# Columnar instability from finite atom size: one crest and one trough

I want the smallest surface on which the finite size of the arriving atom makes a ripple grow. The general statement to compare it with concerns a vertical flux captured at a distance $s$ above a surface of height $h(x,t)$. To linear order in the ripple,

$$h_t=F-Fs\,h_{xx}-K\,h_{xxxx}. \tag{1}$$

The subscripts $x$ and $t$ denote derivatives, $F$ is the growth rate of a flat film, and $K$ measures smoothing by surface diffusion. A ripple proportional to $\cos qx$, of wavelength $\lambda=2\pi/q$, then varies as $e^{\sigma t}$ with

$$\sigma(q)=Fs\,q^2-Kq^4=Fs\,q^2\,(1-q^2L^2),\qquad L=\sqrt{\frac{K}{Fs}}. \tag{2}$$

The rate is positive for $qL<1$ and peaks at $q^2L^2=1/2$. The threshold wavelength, the fastest wavelength and the peak rate are therefore

$$\lambda_c=2\pi\sqrt{\frac{K}{Fs}},\qquad \lambda_m=2\pi\sqrt{\frac{2K}{Fs}},\qquad \sigma_m=\frac{F^2s^2}{4K}. \tag{3}$$

I set up a ring of sites without presupposing (1), solve it for two sites at any slope, and then recover (1) to (3) by adding sites.

## Premises

- The surface is uniform along $y$ and periodic in $x$ with period $\lambda$. Volumes, energies and currents are counted per unit length in $y$.
- Atoms fall vertically, uniformly and without noise. They bring a volume $F$ per unit horizontal area and time.
- An arriving atom is a sphere of radius $s$. It sticks when its centre comes to a distance $s$ from the surface, and its atomic volume $\Omega$ is credited to the point of contact.
- An isotropic surface tension $\gamma$ sets the chemical potential $\mu$. Atoms move along the arc length $\ell$ with the number current $-(\nu D/k_BT)\,\partial\mu/\partial\ell$. The areal density $\nu$ of surface atoms, their diffusion coefficient $D$ and the temperature $T$ are constant.
- There is no evaporation, bulk transport or elastic energy.

## Rules for a ring of sites

I place $N$ nodes at $x_n=nb$, with $b=\lambda/N$, give them heights $h_n$, and join them by straight facets. The facet from node $n$ to node $n+1$ has the inclination $\theta_{n+1/2}$, where $\tan\theta_{n+1/2}=(h_{n+1}-h_n)/b$. Each node owns the two half facets that adjoin it. Raising one node by $\delta h$ adds a volume $b\,\delta h$ to the film, and my rule is that the volume a node gains goes into raising that node.

**Capture.** The upward unit normal of a facet is $(-\sin\theta,\cos\theta)$. An atom that touches the midpoint of a facet thus has its centre shifted horizontally by $-s\sin\theta$ from that midpoint. I require that such an atom meets no other part of the surface on its way down. Node $n$ then collects the atoms falling between two of these shifted positions, through a window of width

$$w_n=b\,(1-s\kappa_n),\qquad \kappa_n=\frac{\sin\theta_{n+1/2}-\sin\theta_{n-1/2}}{b}. \tag{4}$$

The discrete curvature $\kappa_n$ is negative at a crest and positive in a trough, so a crest has the wider window. For $s=0$ every window has width $b$, and deposition lifts the profile without changing its shape.

**Diffusion.** The surface energy of one period is $U=\gamma\sum_n\sqrt{b^2+(h_{n+1}-h_n)^2}$. The chemical potential at a node, measured from that of a flat surface, is

$$\mu_n=\frac{\Omega}{b}\,\frac{\partial U}{\partial h_n}=-\gamma\Omega\,\kappa_n .$$

I divide the difference of $\mu$ across a facet by the facet length $b/\cos\theta$ and multiply the number current by $\Omega$. The volume current from node $n$ to node $n+1$ is then

$$J_{n+1/2}=K\cos\theta_{n+1/2}\,\frac{\kappa_{n+1}-\kappa_n}{b},\qquad K=\frac{\nu D\gamma\Omega^2}{k_BT}. \tag{5}$$

**Balance.** With a dot for the time derivative, the volume balance of a node reads

$$\dot h_n=F\,(1-s\kappa_n)-\frac{J_{n+1/2}-J_{n-1/2}}{b}. \tag{6}$$

The curvatures and the current differences each sum to zero around the ring. The mean height therefore rises at the rate $F$, and I can use the deposited thickness $d=Ft$ as a clock.

## Two sites

A ring of one node is flat, so $N=2$ is the smallest ring that carries a ripple. I call the crest node 0 and the trough node 1. The period is $\lambda=2b$, and the shape is described by one slope,

$$p=\tan\theta=\frac{h_0-h_1}{b}\ge 0 .$$

The facets have inclinations $\mp\theta$, so $\kappa_0=-\kappa_1=-2\sin\theta/b$. The windows are $b+2s\sin\theta$ for the crest and $b-2s\sin\theta$ for the trough.

Here I can check the requirement behind (4). The verticals through crest and trough are mirror lines of the surface, so a centre lying between them is nearest to the facet between them. The atom aimed at the facet midpoint falls at a horizontal distance $b/2-s\sin\theta$ from the trough, and it stays in its own strip while that distance is positive. I take $b>2s$, which secures this at every slope.

By (5), each of the two facets carries a current $K\,(2/b)^2\sin\theta\cos\theta$ from crest to trough. Equation (6) becomes

$$\dot h_{0,1}=F\pm\left(\frac{2Fs}{b}\sin\theta-\frac{8K}{b^3}\sin\theta\cos\theta\right), \tag{7}$$

with the upper sign for the crest. I subtract the two equations and use $\sin\theta=p\cos\theta$:

$$\frac{\dot p}{p}=Fs\,k^2\cos\theta-Kk^4\cos^2\theta=\sigma\!\left(k\sqrt{\cos\theta}\right),\qquad k=\frac{2}{b}=\frac{4}{\lambda}. \tag{8}$$

The function $\sigma$ of (2) has appeared with no expansion in the slope. Its first term comes from the unequal windows and its second from diffusion.

For small slopes $\cos\theta\to1$, and $p=p_0e^{\sigma(k)t}$ for an initial slope $p_0$. The ripple grows if $kL<1$, that is, if $\lambda$ exceeds the threshold $\lambda_c^{(2)}$, which is 4 times $L$. It grows fastest at $\lambda=\sqrt2\,\lambda_c^{(2)}$, where its rate is the $\sigma_m$ of (3).

## Closed solution at any slope

I define

$$a=Fs\,k^2,\qquad r=k^2L^2=\left(\frac{\lambda_c^{(2)}}{\lambda}\right)^2,\qquad c=\cos\theta=\frac{1}{\sqrt{1+p^2}} .$$

Since $\dot c=-c^3p\,\dot p$ and $p^2c^2=1-c^2$, equation (8) turns into

$$\dot c=-a\,c^2(1-c^2)(1-rc).$$

The variables separate. For $r\ne1$ the partial fractions are

$$\frac{1}{c^2(1-c^2)(1-rc)}=\frac1{c^2}+\frac rc+\frac{1}{2(1-r)(1-c)}+\frac{1}{2(1+r)(1+c)}-\frac{r^4}{(1-r^2)(1-rc)} .$$

Integrating from an initial value $c_0$ that is not a stationary point gives

$$a\,t=G(c)-G(c_0), \tag{9}$$

$$G(c)=\frac1c-r\ln c+\frac{\ln(1-c)}{2(1-r)}-\frac{\ln(1+c)}{2(1+r)}-\frac{r^3}{1-r^2}\ln|1-rc| .$$

At small slope $1-c\simeq p^2/2$, and the third term of $G$ reduces to $\ln p/(1-r)$ plus a constant, while the other terms tend to constants. This returns the exponential law, with the rate $a(1-r)=\sigma(k)$.

The sign of $\dot p$ is that of $1-rc$, which separates two cases.

**Long periods, $\lambda>\lambda_c^{(2)}$.** Here $r<1$, so every nonzero slope increases and there is no stationary slope at which it could stop. As $\theta\to\pi/2$ the diffusion term of (7) vanishes, and the two nodes approach the speeds $F(1\pm2s/b)$. The groove then deepens by $2ks$ per unit of deposited thickness. A crest that keeps outgrowing its troughs in this way is the model's column.

**Short periods, $\lambda<\lambda_c^{(2)}$.** Here $r>1$, and there is a stationary ripple at $\cos\theta=1/r$, with slope

$$p_*=\sqrt{r^2-1}. \tag{10}$$

Gentler ripples decay and steeper ones grow. In the two-site model a period below the threshold is therefore stable against small slopes and unstable against slopes above $p_*$.

Because the right side of (8) is a value of $\sigma$, the relative rate $\dot p/p$ cannot exceed $\sigma_m$ at any period or slope. At the fastest period $r=1/2$ and $a=2\sigma_m$, and (8) takes the form

$$\frac{\dot p}{p}=\sigma_m\left[1-(1-\cos\theta)^2\right]. \tag{11}$$

At this period the growth lags behind the exponential law, by a relative correction to the rate that begins as $\theta^4/4$.

## From two sites to the general statement

For any $N$ and small slopes, $\kappa_n$ reduces to the second difference $\Delta h_n=(h_{n+1}-2h_n+h_{n-1})/b^2$. Equation (6) becomes

$$\dot h_n=F-Fs\,\Delta h_n-K\,\Delta^2h_n. \tag{12}$$

The Fourier modes $e^{2\pi ijn/N}$, with $j=0,\dots,N-1$, are eigenvectors of $\Delta$ with eigenvalues $-k_j^2$, where $k_j=(2/b)\sin(\pi j/N)$. Mode $j$ thus has the rate $\sigma(k_j)$. The mode $j=0$ is the mean height. Among the others the smallest wavenumber is $k_1=2N\sin(\pi/N)/\lambda$, so the mode with one crest per period is the first to become unstable as $\lambda$ increases. Its threshold, fastest period and peak rate are

$$\lambda_c^{(N)}=2N\sin\frac{\pi}{N}\;L,\qquad \lambda_m^{(N)}=\sqrt2\,\lambda_c^{(N)},\qquad \sigma_m^{(N)}=\frac{F^2s^2}{4K}. \tag{13}$$

Comparing (13) with (3), I find that two sites already give the length scale $\sqrt{K/(Fs)}$, the ratio $\sqrt2$ between the two wavelengths, and the peak rate with its coefficient. The number of sites enters through the factor $2N\sin(\pi/N)$, which is 4 for two sites and tends to $2\pi$:

$$\frac{\lambda_c^{(N)}}{\lambda_c}=\frac N\pi\sin\frac\pi N=1-\frac{\pi^2}{6N^2}+O(N^{-4}).$$

The two-site wavelengths are short by the factor $2/\pi$ because the second difference assigns the wavenumber $2/b$ to a ripple whose continuum wavenumber is $2\pi/\lambda=\pi/b$.

I compare the small-slope rate $\sigma(k_1)$ on rings of 2, 4 and 8 sites with the continuum rate (2), plotting each in units of $\sigma_m$ against $\lambda/L$ and drawing it as zero below its threshold, where the ripple decays. All four curves reach the same peak. Adding sites only stretches the curve along the wavelength axis, moving the threshold from 4$L$ towards $2\pi L$, and eight sites already come within 2.6 % of the continuum wavelengths.

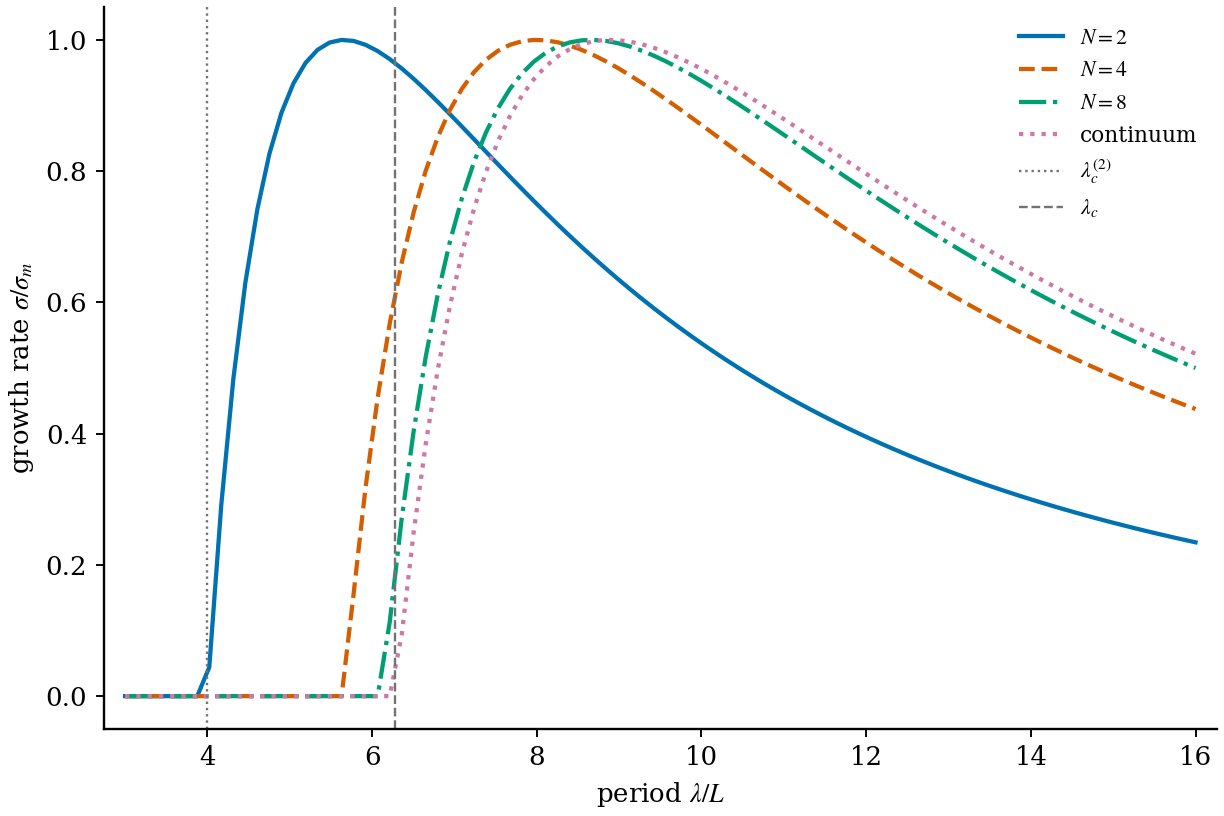

For a smooth profile I can take $b\to0$ in (6) before linearising. With $\tan\theta=h_x$,

$$h_t=F\,(1-s\kappa)-K\,\partial_x\!\left(\cos\theta\;\partial_x\kappa\right),\qquad \kappa=\partial_x\sin\theta=\frac{h_{xx}}{(1+h_x^2)^{3/2}}. \tag{14}$$

The factor $1-s\kappa$ equals $dX/dx$, where $X=x-s\sin\theta$ is the horizontal position of the centre of an atom that touches the surface at $x$. The capture requirement now demands $s\kappa<1$, together with a free path down to each point of contact. For $|h_x|\ll1$ I set $\kappa=h_{xx}$ and $\cos\theta=1$, and (14) becomes (1). The general statement thus holds under the listed premises, for small slopes and unobstructed capture.

## Numbers for a model titanium layer

I take a titanium contact layer deposited at $F=$ 0.5 nm/s and $T=$ 400 K, and represent it by a model metal with $D=D_0e^{-E_a/k_BT}$. All the parameters in the table are assumed, so the results are the model's and are not properties of titanium.

| Assumed parameter | Value |
|---|---|
| Capture distance $s$ | 0.3 nm |
| Atomic volume $\Omega$ | 0.02 nm³ |
| Density of surface atoms $\nu$ | 10 nm⁻² |
| Surface tension $\gamma$ | 2 J/m² |
| Prefactor $D_0$ | 0.001 cm²/s |
| Activation energy $E_a$ | 0.8 eV |

They give $D=$ 8.33 nm²/s and, from (5), $K=$ 12.1 nm⁴/s. With $Fs=$ 0.15 nm²/s the length scale is $L=$ 8.97 nm. Equations (13) and (3) then give these wavelengths.

| Sites per period | Threshold (nm) | Fastest (nm) | Ratio to continuum |
|---|---|---|---|
| 2 | 35.9 | 50.7 | 0.637 |
| 4 | 50.7 | 71.7 | 0.900 |
| 8 | 54.9 | 77.6 | 0.974 |
| 16 | 56.0 | 79.2 | 0.994 |
| Continuum | 56.3 | 79.7 | 1 |

Every row has the same peak rate, $\sigma_m=$ 4.66 × 10⁻⁴ s⁻¹. The fastest small ripple grows by a factor $e$ over the deposited thickness

$$d_e=\frac{F}{\sigma_m}=\frac{(2L)^2}{s},$$

which is 1072 nm.

Next I follow the two-site ripple at its fastest period. The node spacing is $b=2\sqrt2\,L=$ 25.4 nm, which satisfies $b>2s$. Starting from $p_0=$ 0.02, I compute the thickness needed to reach a slope $p$ from the closed solution (9) and from the linear law $d=d_e\ln(p/p_0)$.

| Slope $p$ | Groove depth $bp$ (nm) | $d$ from (9) (nm) | $d$ from the linear law (nm) |
|---|---|---|---|
| 0.1 | 2.54 | 1725 | 1725 |
| 0.5 | 12.7 | 3454 | 3451 |
| 1 | 25.4 | 4228 | 4194 |
| 3 | 76.1 | 5858 | 5372 |

The closed solution needs more thickness than the linear law, as (11) requires. The excess is 0.80 % at slope 1 and 9.0 % at slope 3. In the steep limit the crest rises faster than the mean surface by 2.4 %, and the trough rises more slowly by the same amount.

For a period below the two-site threshold I take $\lambda=$ 30 nm. Then $r=$ 1.43, and by (10) a ripple decays unless its initial slope is at least $p_*=$ 1.02.

Finally, the bound $\dot p/p\le\sigma_m$ limits the gain in slope over a thickness $d$ to $e^{d/d_e}$. For a layer of 100 nm this limit is 1.10. The assumed activation energy enters as $L\propto e^{-E_a/2k_BT}$ and $d_e\propto e^{-E_a/k_BT}$. If I assume 0.9 eV instead, at the same rate and temperature, the continuum $\lambda_m$ falls from 79.7 nm to 18.7 nm and $d_e$ falls to 58.9 nm. The same layer then amplifies its fastest small ripple by a factor of 5.46.